Vacuum work functions for dual-metal gates on a pinning oxide

A pair of transistors needs two gates: one with effective work function Φ_n for the n-channel device and one with a larger value Φ_p for the p-channel device. If interface states on the oxide pin the gate Fermi level, a change of metal is passed on to the silicon in reduced form. The derivation below starts from the charge in these states and ends with the two vacuum work functions the metals must have, and with their difference:

Φ_M = Φ_CNL + (Φ_target − Φ_CNL)/S
Φ_M,p − Φ_M,n = (Φ_p − Φ_n)/S

Here Φ_M is the vacuum work function of the metal, Φ_CNL the depth of the oxide's charge neutrality level below the vacuum level, and S the pinning parameter.

1. Conventions and premises

Energies are electron energies, and e is the positive elementary charge. The coordinate x runs from the metal surface, x = 0, through the oxide to the silicon. The local vacuum level is E_vac(x) = −eφ(x) + constant, where φ is the electrostatic potential. Work functions are positive energies measured downward from the local vacuum level.

The model rests on these premises:

(a) At the metal surface the Fermi level E_F of the gate lies Φ_M below the vacuum level. Contact with the oxide leaves this value unchanged, apart from the dipole computed below.

(b) The oxide has interface states in a plane at x = δ. Their density D, per area and energy, is constant over all energies at which their occupation can differ from the neutral one.

(c) The states are neutral when they are filled up to the level E_CNL and empty above it. This level lies Φ_CNL below the vacuum level at x = δ.

(d) The states exchange electrons with the metal and not with the silicon, so E_F governs their occupation.

(e) The layer between x = 0 and x = δ has permittivity ε_i and contains no other charge.

(f) The rest of the oxide contains no charge, and there is no dipole at the silicon side. Section 6 adds dipoles.

(g) Both metals meet the same oxide interface, with the same D, δ, ε_i and Φ_CNL.

2. What the effective work function means

The effective work function is defined at flat band, where the silicon carries no charge. By Gauss's law and premise (f), the field in the oxide beyond x = δ is then zero, and the vacuum level is flat from there into the silicon. Call this level E_0 and define

Φ_eff = E_0 − E_F.   (1)

The silicon Fermi level lies Φ_Si below the same E_0. A gate voltage V_G, measured relative to the silicon, lowers the gate Fermi level by eV_G relative to the silicon Fermi level:

E_0 − Φ_eff = E_0 − Φ_Si − eV_G.

Hence the flat-band voltage is

V_FB = (Φ_eff − Φ_Si)/e.   (2)

For a given silicon doping, Φ_eff thus takes the place that the metal's own work function would have in a stack without interface states. It is the quantity a device target specifies.

3. Charge in the interface states

Let f(E) = 1/(exp((E − E_F)/kT) + 1) be the Fermi function, and let θ be the unit step. Relative to the neutral filling, the number of extra electrons per area is

n = D ∫ [f(E) − θ(E_CNL − E)] dE.

Add and subtract θ(E_F − E) to split the integral into two parts.

The first part is ∫ [f(E) − θ(E_F − E)] dE. At a distance y above E_F the integrand is f(E_F + y). At the same distance below, it is f(E_F − y) − 1. Because f(E_F + y) + f(E_F − y) = 1, these two values cancel, and the first part is zero.

The second part is ∫ [θ(E_F − E) − θ(E_CNL − E)] dE = E_F − E_CNL. Therefore

n = D (E_F − E_CNL),   (3)

and under premise (b) the temperature drops out.

Now express both levels through work functions. The vacuum level at x = δ equals E_0, since the field beyond this plane is zero. So E_F = E_0 − Φ_eff and E_CNL = E_0 − Φ_CNL, which gives E_F − E_CNL = Φ_CNL − Φ_eff. Each extra electron contributes −e, so the charge per area in the states is

σ = −en = eD (Φ_eff − Φ_CNL).   (4)

The sign can be read directly. If Φ_eff exceeds Φ_CNL, the Fermi level lies below the neutrality level, electrons are missing, and the states are positive.

4. The dipole and the pinning law

At flat band the field beyond the states is zero, so the metal surface carries the opposite charge, −σ per area. Gauss's law gives the field between the two sheets:

F = −σ/ε_i.

Since F = −dφ/dx and E_vac = −eφ + constant, the vacuum level has slope eF. Across the layer it changes by

E_0 − E_vac(0) = eFδ = −eσδ/ε_i.   (5)

By premise (a), E_vac(0) − E_F = Φ_M. Adding this to equation (5) gives

Φ_eff = Φ_M − eσδ/ε_i.   (6)

Equations (4) and (6) determine each other: the charge depends on the position of the Fermi level, and that position depends on the charge. Insert (4) into (6) and write g = e²Dδ/ε_i, a pure number:

Φ_eff = Φ_M − g (Φ_eff − Φ_CNL).

Subtract Φ_CNL from both sides and collect the terms in Φ_eff − Φ_CNL:

(1 + g)(Φ_eff − Φ_CNL) = Φ_M − Φ_CNL.

With the definition

S = 1/(1 + g) = 1/(1 + e²Dδ/ε_i),   (7)

the pinning law follows:

Φ_eff = Φ_CNL + S (Φ_M − Φ_CNL).   (8)

Because g is not negative, S lies between 0 and 1. With no interface states, g = 0 and S = 1, and the effective work function equals that of the metal. As D grows without bound, S tends to 0 and Φ_eff tends to Φ_CNL for every fixed Φ_M. For finite D, S is positive and equation (8) assigns a different Φ_eff to each Φ_M.

5. From targets to metals

Set Φ_eff = Φ_target in equation (8), subtract Φ_CNL, and divide by S, which is positive:

Φ_M = Φ_CNL + (Φ_target − Φ_CNL)/S.   (9)

The distance of the target from the neutrality level is stretched by 1/S. A target below Φ_CNL requires a metal still further below it, and a target above requires a metal still further above.

Write equation (9) once for Φ_p and once for Φ_n, and subtract. By premise (g) the two terms Φ_CNL cancel, and so do the two terms Φ_CNL/S:

Φ_M,p − Φ_M,n = (Φ_p − Φ_n)/S.   (10)

This is the required vacuum work-function span. It contains S but not Φ_CNL.

Three sensitivities follow from equations (8) and (9).

Metal work function. A change dΦ_M at fixed S and Φ_CNL changes the effective value by S dΦ_M. Pinning reduces an unwanted variation of the metal by the same factor as a wanted one.

Neutrality level. At fixed target, the derivative of equation (9) with respect to Φ_CNL is 1 − 1/S. For S below 1 this is negative: a higher Φ_CNL requires both metals to move down by the same amount.

Pinning parameter. Suppose the metals are chosen for S but the interface has S′. Inserting (9) into (8), with S′ in place of S, gives

Φ_eff = Φ_CNL + (S′/S)(Φ_target − Φ_CNL),   (11)

so the span delivered is (S′/S)(Φ_p − Φ_n).

Is the span alone a sufficient test?

Let the available metals cover the vacuum work functions from A to B, and let both Φ_n and A lie below Φ_CNL, and both Φ_p and B above it. The n-channel metal from equation (9) is available if A ≤ Φ_CNL − (Φ_CNL − Φ_n)/S. Rearranged for S, and with the same steps for the p-channel metal, the two conditions are

S ≥ S_n = (Φ_CNL − Φ_n)/(Φ_CNL − A),
S ≥ S_p = (Φ_p − Φ_CNL)/(B − Φ_CNL).   (12)

The span test by itself asks for S ≥ S_span = (Φ_p − Φ_n)/(B − A). Adding the numerators and the denominators of (12) shows that

S_span (B − A) = S_n (Φ_CNL − A) + S_p (B − Φ_CNL).

So S_span is a weighted mean of S_n and S_p with positive weights, and the larger of the two is at least S_span. The span test is necessary. It is sufficient when S_n = S_p; otherwise there are values of S that pass it and still leave one of the two gates out of reach.

6. What a dipole layer contributes

A neutral dipole layer shifts the vacuum level by a fixed amount and leaves the field outside itself unchanged. Count the shift as positive if it raises the vacuum level on the silicon side. Its effect depends on which side of the interface states it lies.

Inner dipole, between the metal and the states. A shift Δ_in adds to the right-hand side of equation (6), so Φ_M is replaced by Φ_M + Δ_in throughout. The states respond to it as they respond to a change of metal.

Outer dipole, between the states and the silicon. The states see the vacuum level at their own plane, and their occupation is unaffected. A shift Δ_out then adds in full to the effective work function.

Together,

Φ_eff = Φ_CNL + S (Φ_M + Δ_in − Φ_CNL) + Δ_out.   (13)

Solving for Φ_M and subtracting the n-channel case from the p-channel case gives

Φ_M,p − Φ_M,n = [(Φ_p − Φ_n) − (Δ_out,p − Δ_out,n)]/S − (Δ_in,p − Δ_in,n).   (14)

Dipoles that are equal for both gates cancel, and equation (10) returns. An inner dipole shift that is larger at the p-channel gate reduces the metal span by the difference, and an outer one reduces it by 1/S times the difference. A shift that is larger at the n-channel gate increases the span by the corresponding amount.

One case is useful for planning. Without inner dipoles, the outer dipole that lets each metal have a vacuum work function equal to its target follows from (13) with Φ_M = Φ_eff = Φ_target:

Δ_out = (1 − S)(Φ_target − Φ_CNL).   (15)

7. Numerical illustration: band-edge gates for silicon on a model HfO₂ stack

The targets are Φ_n = 4.1 eV and Φ_p = 5.1 eV. The model stack has an assumed pinning parameter S = 0.5 and an assumed neutrality level Φ_CNL = 4.5 eV below vacuum. The results are those of this model.

Relation to silicon. The targets are 1.00 eV apart, and the band gap of silicon is 1.12 eV (300 K; compiled value, Wing 2021). At flat band, if both gate Fermi levels lie within the gap, their distances from the nearer-lying edges, Φ_n from the conduction band and Φ_p from the valence band, add up to 0.12 eV.

Required metals. Equation (9) gives

n-channel gate: Φ_M,n = 4.5 + (4.1 − 4.5)/0.5 = 3.70 eV
p-channel gate: Φ_M,p = 4.5 + (5.1 − 4.5)/0.5 = 5.70 eV

The difference is 2.00 eV, and equation (10) gives the same value directly: (5.1 − 4.1)/0.5 = 2.00 eV. The metals must therefore span more than the silicon gap, although the targets span less.

If the metals are chosen at the targets. Metals with vacuum work functions of 4.1 and 5.1 eV would give, by equation (8), effective values of 4.30 and 4.80 eV. The span delivered would be 0.50 eV.

Charge behind the shift. Take an assumed layer thickness δ = 0.25 nm and an assumed relative permittivity of 3 for this layer. Equation (7), solved for the density of states, gives D = (1/S − 1)ε_i/(e²δ) = 6.63 × 10¹³ per eV and cm². With the required metals in place, σ/e is −2.65 × 10¹³ per cm² at the n-channel gate and 3.98 × 10¹³ per cm² at the p-channel gate. By equation (5) these charges shift the vacuum level by 0.40 eV and -0.60 eV. Added to Φ_M,n and Φ_M,p, the shifts return the two targets.

Error in S. If the interface has an assumed S′ = 0.45 instead, the same two metals deliver effective values of 4.14 and 5.04 eV by equation (11), a span of 0.90 eV.

Available metals. Let an assumed set of metals cover vacuum work functions from A = 4.0 eV to B = 5.6 eV. At S = 0.5 it reaches effective values from 4.25 to 5.05 eV, and both targets lie outside this window. The span test would ask for S of at least 0.625. Equation (12) asks for 0.800 at the n-channel gate and 0.545 at the p-channel gate. The n-channel gate sets the requirement, and it is stricter than the span test.

The vacuum work function Φ_M that equation (9) requires is plotted against S for both gates, with the targets fixed at 4.1 and 5.1 eV and Φ_CNL at 4.5 eV; the horizontal lines mark the limits A = 4.0 eV and B = 5.6 eV of the available metals. Between S_span = 0.625 and S_n = 0.800 the span test is passed and the p-channel metal is available, but the n-channel curve still lies below A.

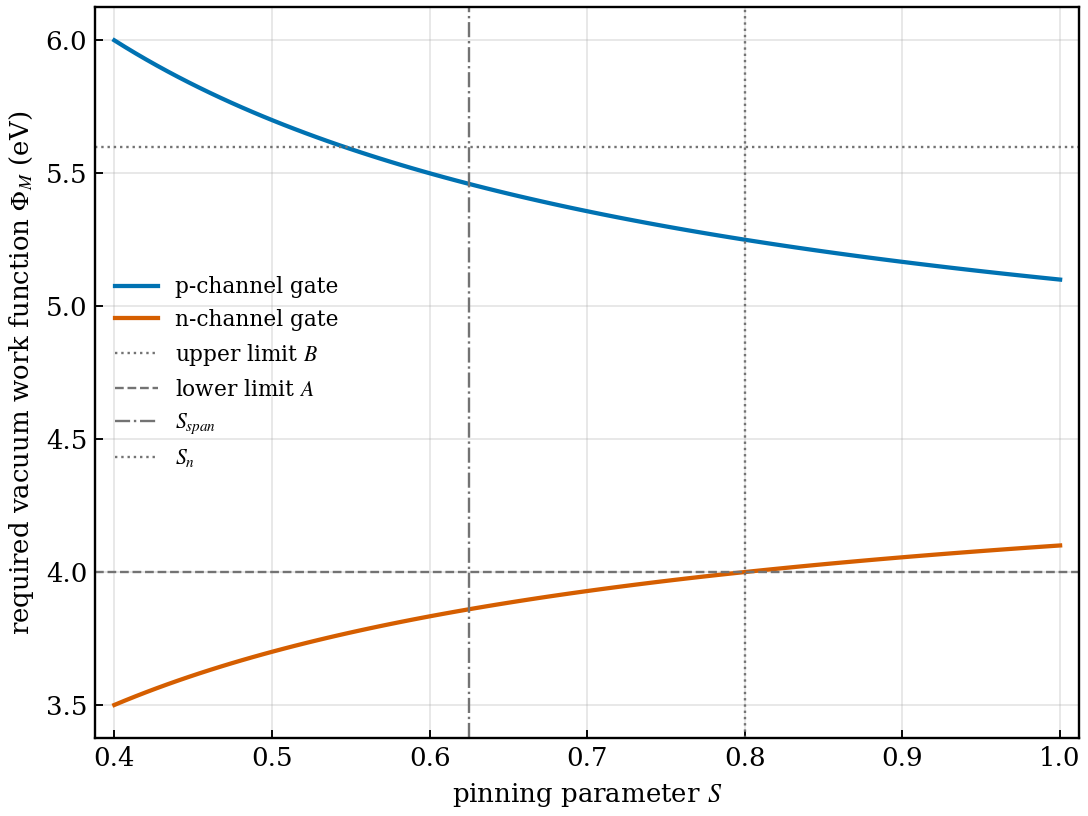

Help from outer dipoles. To use metals whose vacuum work functions equal the targets, equation (15) requires outer dipole shifts of -0.20 eV at the n-channel gate and 0.30 eV at the p-channel gate. Their difference, 0.50 eV, replaces the additional 1.00 eV of metal span that pinning would otherwise demand.